# The height of a rough regrowth front follows the local velocity

**Claim.** A front that regrows an amorphous layer crosses a region where its speed $v(z)$ depends on depth. Two parts of the front that do not influence each other keep their time lag, and a small height difference $h$ between them obeys

$$\frac{h(z)}{h(z_0)}=\frac{v(z)}{v(z_0)} .$$

The comments below supply the premises, the steps and the corrections, and then apply the result to an oxygen recoil tail.

## Comment 1. What the symbols mean

Depth $z$ is counted from the surface and is positive into the solid. The front starts deep and moves towards the surface, so its depth $Z(x,t)$ decreases with time. Material deeper than $Z$ is crystalline, and material shallower than $Z$ is amorphous. A column is a line of fixed lateral position $x$.

The premises are:

1. The speed $v(z)$ is positive and twice continuously differentiable. It depends on depth alone. This requires a constant temperature and an impurity profile that is laterally uniform and does not move during the anneal.
2. Each column advances without regard to its neighbours:
$$\frac{dZ}{dt}=-v(Z).$$

Column 1 is the late one and column 2 the early one. At a common time, column 1 is therefore deeper, and the height difference is

$$h=Z_1(t)-Z_2(t)>0 .$$

The time lag is defined at a common depth instead. If $t_i(z)$ is the time at which column $i$ passes depth $z$, then

$$\tau=t_1(z)-t_2(z)>0 .$$

The height difference thus compares two depths at one time, and the lag compares two times at one depth. The derivation has to connect them.

## Comment 2. Why depth can replace time

Since $v>0$, the function $Z_i(t)$ is strictly decreasing. Each depth on the path is passed once, and the inverse function $t_i(z)$ exists. Its derivative is the reciprocal of $dZ_i/dt$:

$$\frac{dt_i}{dz}=-\frac{1}{v(z)} .$$

Integration from a starting depth $z_0$, which both columns cross, to a shallower depth $z$ gives

$$t_i(z)=t_i(z_0)+\int_z^{z_0}\frac{dz'}{v(z')} .$$

The integral carries no column index. Both columns need the same time for the same stretch of material, although they traverse it at different times.

## Comment 3. Why the lag is conserved

Subtracting the two passage times removes the integral:

$$t_1(z)-t_2(z)=t_1(z_0)-t_2(z_0)=\tau .$$

This step does not require a small $h$. It uses premises 1 and 2 alone. An equivalent form is $Z_1(t)=Z_2(t-\tau)$: the late column repeats the path of the early one.

## Comment 4. From a lag to a height

Consider one instant, with the columns at $Z_1$ and $Z_2<Z_1$. Column 1 will reach the present depth of column 2 after a time $\tau$. In that time it crosses the material between the two depths, so

$$\tau=\int_{Z_2}^{Z_1}\frac{dz'}{v(z')} .$$

Differentiation with respect to time confirms that the right side is constant:

$$\frac{d\tau}{dt}=\frac{1}{v(Z_1)}\frac{dZ_1}{dt}-\frac{1}{v(Z_2)}\frac{dZ_2}{dt}=-1+1=0 .$$

The integral relation holds for any finite $h$ under the premises. The simple ratio follows when $h$ is small.

## Comment 5. What "small" means

Let $z=(Z_1+Z_2)/2$ be the mid-depth and $s(z)=1/v(z)$ the time per unit length. With $\xi$ measured from the mid-depth,

$$s(z+\xi)=s(z)+s'(z)\,\xi+\tfrac12 s''(z)\,\xi^2+o(\xi^2).$$

Integration from $-h/2$ to $h/2$ removes the odd term. Since $\int_{-h/2}^{h/2}\xi^2\,d\xi=h^3/12$,

$$\tau=s(z)\,h+\frac{s''(z)}{24}\,h^3+o(h^3).$$

To leading order this is

$$h(z)=v(z)\,\tau .$$

The lag is the same at $z$ and at $z_0$. Division of the two expressions gives

$$\boxed{\frac{h(z)}{h(z_0)}=\frac{v(z)}{v(z_0)}}$$

If $s''$ varies little across $h$, the condition for small $h$ is $h^2|s''|/(24s)\ll1$ at both depths. It compares the height difference with the length over which the slowness $s$ bends.

The choice of mid-depth matters for the order of the correction. If $z$ denoted the depth $Z_2$ of the early column, the integral would begin $s h+s'h^2/2$. Since $s'/s=-v'/v$, the height would then be $h=v\tau\,[1+hv'/(2v)+\dots]$, with a correction of first order in $h$.

## Comment 6. The same result as a rate equation

The rate of change of the height difference is

$$\frac{dh}{dt}=v(Z_2)-v(Z_1)=-v'(z)\,h$$

to first order in $h$. To the same order the mid-depth obeys $dz/dt=-v(z)$. The quotient is

$$\frac{dh}{dz}=\frac{v'(z)}{v(z)}\,h,\qquad\text{so}\qquad \frac{d}{dz}\ln\frac{h}{v}=0 .$$

Thus $h/v$ is constant, in agreement with $h=v\tau$.

The sign has a direct reading. If impurities slow the front near the surface, then $v'>0$. The early column is shallower and sits in slower material, so the late column gains distance on it and $h$ shrinks. It gains no time, because $\tau$ stays fixed.

The reduction of $h$ is therefore reversible. If the front passes a buried slow layer and the speed returns to its former value, $h$ returns to its former value too. The ratio depends on the speeds at the two end depths and not on the profile between them.

## Comment 7. From two columns to a roughness

Take $N$ columns and a reference path $M(t)$ with $dM/dt=-v(M)$. Let column $i$ follow it with a lag $\tau_i$, and choose the time origin of the reference so that $\sum_i\tau_i=0$. Then

$$Z_i(t)=M(t-\tau_i)=M(t)+v(M)\,\tau_i+O(\tau_i^2).$$

To first order the mean depth is $M$, and the deviation of column $i$ from it is $v(M)\tau_i$. The root-mean-square roughness is

$$\sigma=\sqrt{\frac1N\sum_i\,(Z_i-M)^2}=v(M)\sqrt{\frac1N\sum_i\tau_i^2}.$$

The last root is constant. Hence $\sigma(z)/\sigma(z_0)=v(z)/v(z_0)$, with $z$ the mean depth. All deviations scale by one common factor, so the lateral shape of the front is preserved to this order.

## Comment 8. A front that advances along its normal

Premise 2 moves each column along the depth axis. Suppose instead that $v(z)$ is the speed along the local normal and does not depend on orientation. A normal displacement $v\,dt$ shifts the front along the depth axis by $v\,dt/\cos\vartheta$, where $\tan\vartheta=\partial Z/\partial x$. Therefore

$$\frac{\partial Z}{\partial t}=-v(Z)\sqrt{1+\left(\frac{\partial Z}{\partial x}\right)^2}.$$

The root differs from 1 by a term of second order in the slope. The equation linear in the roughness is unchanged, and so is the ratio.

For a sinusoidal front more can be said. The initial shape and the equation are both symmetric under reflection about a crest or a trough. While the front remains smooth, its slope at these columns stays zero and the root there equals 1. Crest and trough then obey premise 2 at finite amplitude as well.

## Comment 9. What "long wavelength" means

Lateral coupling can be added through an assumed length $\Gamma$ that measures how strongly curvature changes the speed:

$$\frac{\partial Z}{\partial t}=-v(Z)\left[1-\Gamma\,\frac{\partial^2Z}{\partial x^2}\right].$$

At the most advanced point $Z$ has a minimum, so its second derivative is positive or zero. With $\Gamma>0$ the curvature term slows an advanced bump, as a smoothing term must.

Insert $Z=\bar Z(t)+\delta(t)\cos kx$ and keep terms linear in $\delta$:

$$\frac{d\bar Z}{dt}=-v(\bar Z),\qquad \frac{d\delta}{dt}=-\left[v'(\bar Z)+\Gamma k^2v(\bar Z)\right]\delta .$$

Division of the second equation by the first gives

$$\frac{d\ln\delta}{d\bar Z}=\frac{v'}{v}+\Gamma k^2 .$$

Integration from $z_0$ to $z<z_0$ yields

$$\frac{\delta(z)}{\delta(z_0)}=\frac{v(z)}{v(z_0)}\,e^{-\Gamma k^2(z_0-z)} .$$

The first factor is the reversible scaling. The second is true smoothing, which grows with the distance travelled. Roughness has a long wavelength in the required sense when $\Gamma k^2(z_0-z)\ll1$. The wavelength $2\pi/k$ must then be large compared with $2\pi\sqrt{\Gamma(z_0-z)}$.

## Comment 10. What changes if the temperature changes

Let the temperature be laterally uniform but variable in time, and let the speed factorise as $g(t)f(z)$ with $g>0$. Define a reduced time $\theta=\int_0^t g(t')\,dt'$. Then

$$\frac{dZ}{d\theta}=-f(Z).$$

This is premise 2 with $\theta$ in place of $t$ and $f$ in place of $v$. The lag in $\theta$ is conserved, and

$$\frac{h(z)}{h(z_0)}=\frac{f(z)}{f(z_0)} .$$

The height follows the depth factor of the speed. A rise in temperature that accelerates all columns by the same factor leaves the ratio unchanged. At constant temperature $g$ is constant, and the velocity ratio is recovered.

## Comment 11. An oxygen tail in closed form

Oxygen recoiled from a surface oxide is modelled by an assumed exponential tail, $C(z)=C_s e^{-z/\lambda}$. The assumed slowing law is

$$v(z)=\frac{v_i}{1+C(z)/C_*}=v_i f(z),\qquad f(z)=\frac{1}{1+a\,e^{-z/\lambda}},\qquad a=\frac{C_s}{C_*}.$$

Here $v_i$ is the speed without oxygen, and $C_*$ is the concentration that halves it. The temperature enters through an assumed Arrhenius law, $v_i=V e^{-E/(k_BT)}$, while $C_*$ is taken as independent of temperature. The height ratio in this model is

$$\frac{h(z)}{h(z_0)}=\frac{1+a\,e^{-z_0/\lambda}}{1+a\,e^{-z/\lambda}} .$$

The slowness is linear in $C$, so the integral of Comment 4 is elementary:

$$v_i\tau=h+2\lambda a\,e^{-z/\lambda}\sinh\frac{h}{2\lambda}.$$

With $\sinh u\ge u$ for $u\ge0$, this gives $h\le v(z)\tau$: the leading-order formula overestimates the height for a given lag. Its relative correction follows from Comment 5. Since $s''/s=(1-f)/\lambda^2$, it is $(1-f)h^2/(24\lambda^2)$ to lowest order.

The travel time from $z_0$ to $z$ is

$$t=\frac{1}{v_i}\left[z_0-z+\lambda a\left(e^{-z/\lambda}-e^{-z_0/\lambda}\right)\right].$$

The path can also be written explicitly. With $y=Z/\lambda$, the travel-time formula states that

$$y-a\,e^{-y}=K(t),\qquad K(t)=K(0)-\frac{v_it}{\lambda}.$$

Set $W=a\,e^{-y}$. Then $y=K+W$ and $We^W=a\,e^{-K}$, so $W$ is the principal Lambert function of the positive argument $a\,e^{-K}$. A late column has a $K$ that is larger by $v_i\tau/\lambda$ at every time. The conserved lag is thus a constant shift of $K$.

## Comment 12. Numerical illustration at 575 °C

Consider a model silicon layer with an oxygen recoil tail. The absolute temperature is 848.15 K. The assumed parameters are:

- Arrhenius prefactor $V$: 4 × 10¹⁵ nm/s
- activation energy $E$: 2.7 eV
- oxygen concentration at the surface $C_s$: 5 × 10²⁰ cm$^{-3}$
- halving concentration $C_*$: 10²⁰ cm$^{-3}$
- decay length $\lambda$: 10 nm
- curvature length $\Gamma$: 1 nm

The front is sinusoidal with a wavelength of 1000 nm. Its crest and trough differ in height by 2 nm when their mid-depth is 80 nm. The height is sought at a mid-depth of 10 nm.

The speed without oxygen is $v_i$ = 0.362 nm/s. The relation between lag and height gives $\tau$ = 5.54 s at the start. The ratio law gives the heights in the table.

| mid-depth (nm) | speed (nm/s) | height difference (nm) |
|---:|---:|---:|
| 80 | 0.361 | 2 |
| 40 | 0.331 | 1.84 |
| 20 | 0.216 | 1.19 |
| 10 | 0.127 | 0.706 |

A reference column needs 244 s for the path from 80 nm to 10 nm. Over this path speed and height difference both fall to 0.353 of their initial values, while the lag of 5.54 s persists.

Two corrections show the size of the neglected finite-height and curvature effects. Solving the finite-height relation at the last depth, with the same lag, lowers the height by a relative amount of 1.3 × 10⁻⁴. The curvature factor $e^{-\Gamma k^2(z_0-z)}$ is 0.99724, which lowers it by a relative amount of 0.0028. Both are below one percent. In this model the height difference at 10 nm is therefore 0.70 nm, and its reduction comes mainly from the lower local velocity.

Mid-depth $z$ is varied from the start at 80 nm to the surface, and the height difference is plotted from the ratio law alone and with the curvature factor for two shorter wavelengths, 100 nm and 50 nm. The starting height of 2 nm, $\lambda$ = 10 nm, $a$ = 5 and $\Gamma$ = 1 nm are held fixed. Read from right to left, the ratio-law curve stays almost flat until the front enters the oxygen tail, whereas the shorter wavelengths already lose height in the deep region, where the speed hardly changes.

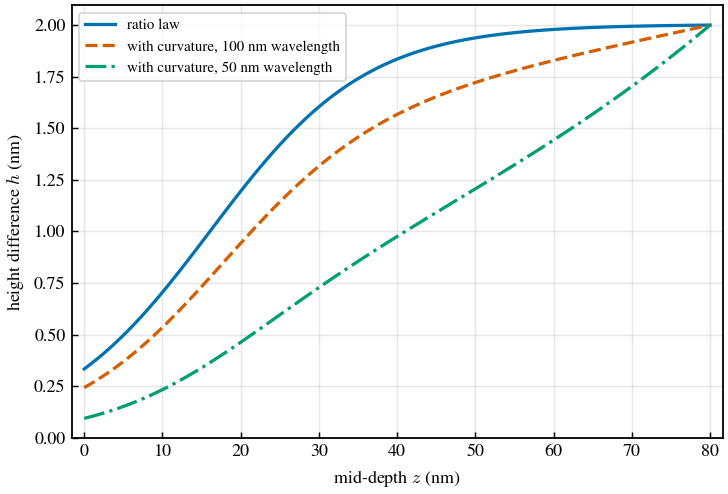

